Spinodal of an In-rich AlInGaN regular solution at 650 °C

PROBLEM

An unstrained nitride alloy Al_x In_y Ga_z N has cation fractions x, y and z, with x + y + z = 1. The nitrogen sublattice is full, and the cations are distributed at random on their own sublattice. The excess free energy of mixing per cation is Wxy·xy + Wxz·xz + Wyz·yz. The index pairs denote Al–In (xy), Al–Ga (xz) and In–Ga (yz). The interaction energies W do not depend on composition or temperature. Energies of interfaces and composition gradients are omitted.

Data:

Temperature: 650 °C, with 0 °C = 273.15 K.

Assumed interaction energies of the model, per cation:
Wxy = 0.50 eV
Wxz = 0.03 eV
Wyz = 0.26 eV

Alloy A: x = 0.03, y = 0.87, z = 0.10
Alloy B: x = 0.05, y = 0.80, z = 0.15

(a) Derive the condition for stability against small changes of composition, and the equation of the spinodal surface.

(b) Decide whether alloy A is stable at 650 °C, and find its spinodal temperature.

(c) Show that alloy B is unstable at 650 °C although both of its diagonal curvatures are positive. Find the free energy change when it splits into two equal amounts whose In fractions are y + 0.01 and y − 0.01, with the Al fractions chosen to give the lowest energy to second order.

(d) The Ga fraction is held at z = 0.10 while Al replaces In. Starting from x = 0, find the Al fraction at which the alloy first reaches the spinodal at 650 °C. Compare it with the value for z = 0, and find the composition change to which the alloy loses its resistance at the spinodal.

SOLUTION

Part (a): stability and spinodal

Write θ = kT. Apart from terms linear in composition, which come from the pure compounds, the free energy per cation is

g = Wxy·xy + Wxz·xz + Wyz·yz + θ(x ln x + y ln y + z ln z).

Take x and y as independent variables, so that z = 1 − x − y and ∂z/∂x = ∂z/∂y = −1. The first derivative with respect to x is

∂g/∂x = Wxy·y + Wxz(z − x) − Wyz·y + θ(ln x − ln z).

The derivative with respect to y follows by exchanging the roles of Al and In:

∂g/∂y = Wxy·x + Wyz(z − y) − Wxz·x + θ(ln y − ln z).

A second differentiation gives the three curvatures:

Hxx = θ(1/x + 1/z) − 2Wxz
Hyy = θ(1/y + 1/z) − 2Wyz
Hxy = θ/z + Wxy − Wxz − Wyz

The linear terms of the pure compounds have vanished. All three curvatures are energies per cation, because the fractions are pure numbers.

Let the alloy split into two equal amounts with compositions (x + δx, y + δy) and (x − δx, y − δy). The mean composition is conserved and the first-order terms cancel. To second order, the change of free energy per cation is

Δg = ½(Hxx δx² + 2Hxy δx δy + Hyy δy²).

For Hxx ≠ 0, completing the square gives

Δg = ½[Hxx(δx + (Hxy/Hxx)δy)² + (D/Hxx)δy²],

where D = Hxx Hyy − Hxy².

This is positive for every nonzero change (δx, δy) if Hxx > 0 and D > 0. The two inequalities also imply Hyy > 0, since Hxx Hyy > Hxy² ≥ 0. Conversely, a positive Δg for every nonzero change requires Hxx > 0, from δy = 0, and then D > 0. The stability condition is therefore

[θ(1/x + 1/z) − 2Wxz]·[θ(1/y + 1/z) − 2Wyz] > [θ/z + Wxy − Wxz − Wyz]²,

with both brackets on the left positive. The sign condition is needed because two negative brackets can also give D > 0, and the alloy is then unstable.

The spinodal surface is the limit of this stable region. On it the two sides are equal, D = 0, and neither bracket on the left is negative.

A symmetric form makes the later parts shorter. The terms in θ² combine as

(1/x + 1/z)(1/y + 1/z) − 1/z² = (x + y + z)/(xyz) = 1/(xyz).

The terms linear in θ combine to −2θ(Wyz/x + Wxz/y + Wxy/z). Multiplication of D by xyz then gives

F = xyz·D = θ² − 2θS + Q·xyz,

with

S = Wxy·xy + Wxz·xz + Wyz·yz,
Q = 4Wxz Wyz − (Wxy − Wxz − Wyz)².

Since xyz > 0 inside the composition triangle, F and D have the same sign.

Part (b): alloy A

The absolute temperature is T = 650 K + 273.15 K = 923.15 K, so

θ = kT = 0.07955 eV.

The curvatures of alloy A are

Hxx = 0.07955 eV × (1/0.03 + 1/0.10) − 2 × 0.03 eV = 3.387 eV
Hyy = 0.07955 eV × (1/0.87 + 1/0.10) − 2 × 0.26 eV = 0.3669 eV
Hxy = 0.07955 eV/0.10 + (0.50 − 0.03 − 0.26) eV = 1.006 eV

The two sides of the stability condition are

Hxx Hyy = 1.243 eV²
Hxy² = 1.011 eV²

The left side is larger and both diagonal curvatures are positive. Alloy A is stable against small changes of composition at 650 °C.

For the spinodal temperature, first evaluate Q:

Q = 4 × 0.03 eV × 0.26 eV − [(0.50 − 0.03 − 0.26) eV]² = −0.0129 eV².

Q is negative. At fixed composition, F is a quadratic in θ whose roots have the negative product Q·xyz. One root is negative and the other is positive. The positive root gives

kTs = S + √(S² − Q·xyz).

For 0 < T < Ts, F is negative and the alloy is unstable. For T > Ts, F is positive, so Hxx Hyy > Hxy² and neither diagonal curvature can pass through zero. Both are positive at high temperature, where the terms in θ dominate, and they therefore remain positive down to Ts. Thus Ts is the spinodal temperature, and with Q < 0 the sign of F alone decides stability at any positive temperature.

For alloy A,

S = 0.50 eV × 0.03 × 0.87 + 0.03 eV × 0.03 × 0.10 + 0.26 eV × 0.87 × 0.10 = 0.03576 eV
Q·xyz = −3.37 × 10⁻⁵ eV²
kTs = 0.07199 eV

Division by k gives

Ts = 835.4 K, or 562 °C.

This lies below 650 °C, in agreement with the test of the curvatures.

Part (c): alloy B

At the same temperature, the curvatures of alloy B are

Hxx = 0.07955 eV × (1/0.05 + 1/0.15) − 2 × 0.03 eV = 2.061 eV
Hyy = 0.07955 eV × (1/0.80 + 1/0.15) − 2 × 0.26 eV = 0.1098 eV
Hxy = 0.07955 eV/0.15 + (0.50 − 0.03 − 0.26) eV = 0.7403 eV

Both diagonal curvatures are positive. The alloy therefore resists a small exchange of Al with Ga at constant In, and a small exchange of In with Ga at constant Al. The determinant is nevertheless negative:

D = Hxx Hyy − Hxy² = −0.322 eV².

Alloy B is unstable to a combined change of the fractions. Its spinodal temperature, from the formula of part (b), is 1202 K, or 929 °C, above 650 °C.

For a given δy, the completed square of part (a) is lowest when its first term vanishes:

δx = −(Hxy/Hxx)δy.

With δy = 0.01, this gives

δx = −0.00359
δz = −δx − δy = −0.00641

The remaining term is the second-order free energy change:

Δg = ½(D/Hxx)δy² = ½ × (−0.322 eV²/2.061 eV) × (0.01)² = −7.81 × 10⁻⁶ eV per cation.

The negative sign shows that the split lowers the free energy. As a check, the complete expression for g can be evaluated at the two end compositions and at the mean composition:

½[g(x + δx, y + δy) + g(x − δx, y − δy)] − g(x, y) = −7.79 × 10⁻⁶ eV per cation.

The two results agree within 1 percent.

Part (d): Al fraction at the spinodal

Set s = 1 − z, so that y = s − x. At fixed z and θ, substitution into F gives a quadratic in x:

F = a₂x² − a₁x + a₀,

with

a₂ = 2θWxy − Qz
a₁ = 2θ[Wxy·s + (Wxz − Wyz)z] − Qzs
a₀ = θ² − 2θWyz·zs

For z = 0.10 and s = 0.90,

a₂ = 0.08084 eV²
a₁ = 0.06910 eV²
a₀ = 0.002605 eV²

At x = 0, F equals a₀, which is positive. The alloy with a small Al fraction is therefore stable. Since a₂ is positive too, F first reaches zero at the smaller root:

x* = [a₁ − √(a₁² − 4a₂a₀)]/(2a₂) = 0.0395.

The In fraction at this point is y* = s − x* = 0.860. For 0 < x < x* the alloy is stable, and just above x* it is unstable. Alloy A has the same Ga fraction and lies on the stable side, as found in part (b).

Without Ga, z = 0 and s = 1. The condition F = 0 becomes θ = 2Wxy·x(1 − x), and its smaller root is

x₀ = ½[1 − √(1 − 2θ/Wxy)] = 0.0871.

Thus x*/x₀ = 0.454. In this model, the Ga fraction of 0.10 reduces the Al fraction that can be reached before the spinodal to less than half its value without Ga.

How much Al can replace In before the alloy reaches the spinodal, if the Ga fraction is varied? The curve gives x* against z at 650 °C for the assumed interaction energies, and it falls steadily as z rises. Alloy A lies below the curve, on the stable side, and alloy B lies above it, in the unstable region.

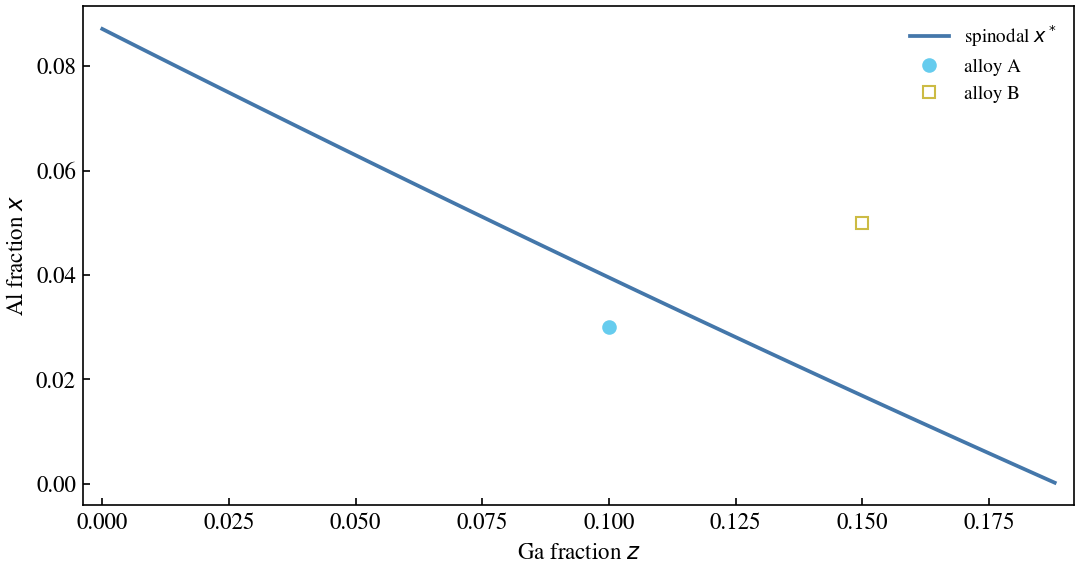

At x*, D = 0 and Hxx = 2.748 eV is positive. The completed square of part (a) then vanishes for

δx/δy = −Hxy/Hxx = −0.366
δz/δy = −1 − δx/δy = −0.634

Both ratios are negative. The composition change that meets no second-order resistance enriches one region in In while removing Al and Ga together, and does the reverse in the other region. For a rise of 0.01 in the In fraction, the Al fraction falls by 0.00366 and the Ga fraction by 0.00634.

FINAL ANSWERS

(a) The spinodal is
[kT(1/x + 1/z) − 2Wxz]·[kT(1/y + 1/z) − 2Wyz] = [kT/z + Wxy − Wxz − Wyz]²,
with neither bracket on the left negative. Stability requires the left side to be larger and both of its brackets to be positive.

(b) Alloy A is stable at 650 °C. Its spinodal temperature is 562 °C.

(c) Alloy B is unstable at 650 °C. The stated split changes its free energy by −7.81 × 10⁻⁶ eV per cation to second order.

(d) At z = 0.10 the spinodal is reached at x* = 0.0395, against 0.0871 without Ga. The unstable change exchanges In for Al and Ga together.

The numerical answers are those of the regular-solution model with the assumed interaction energies.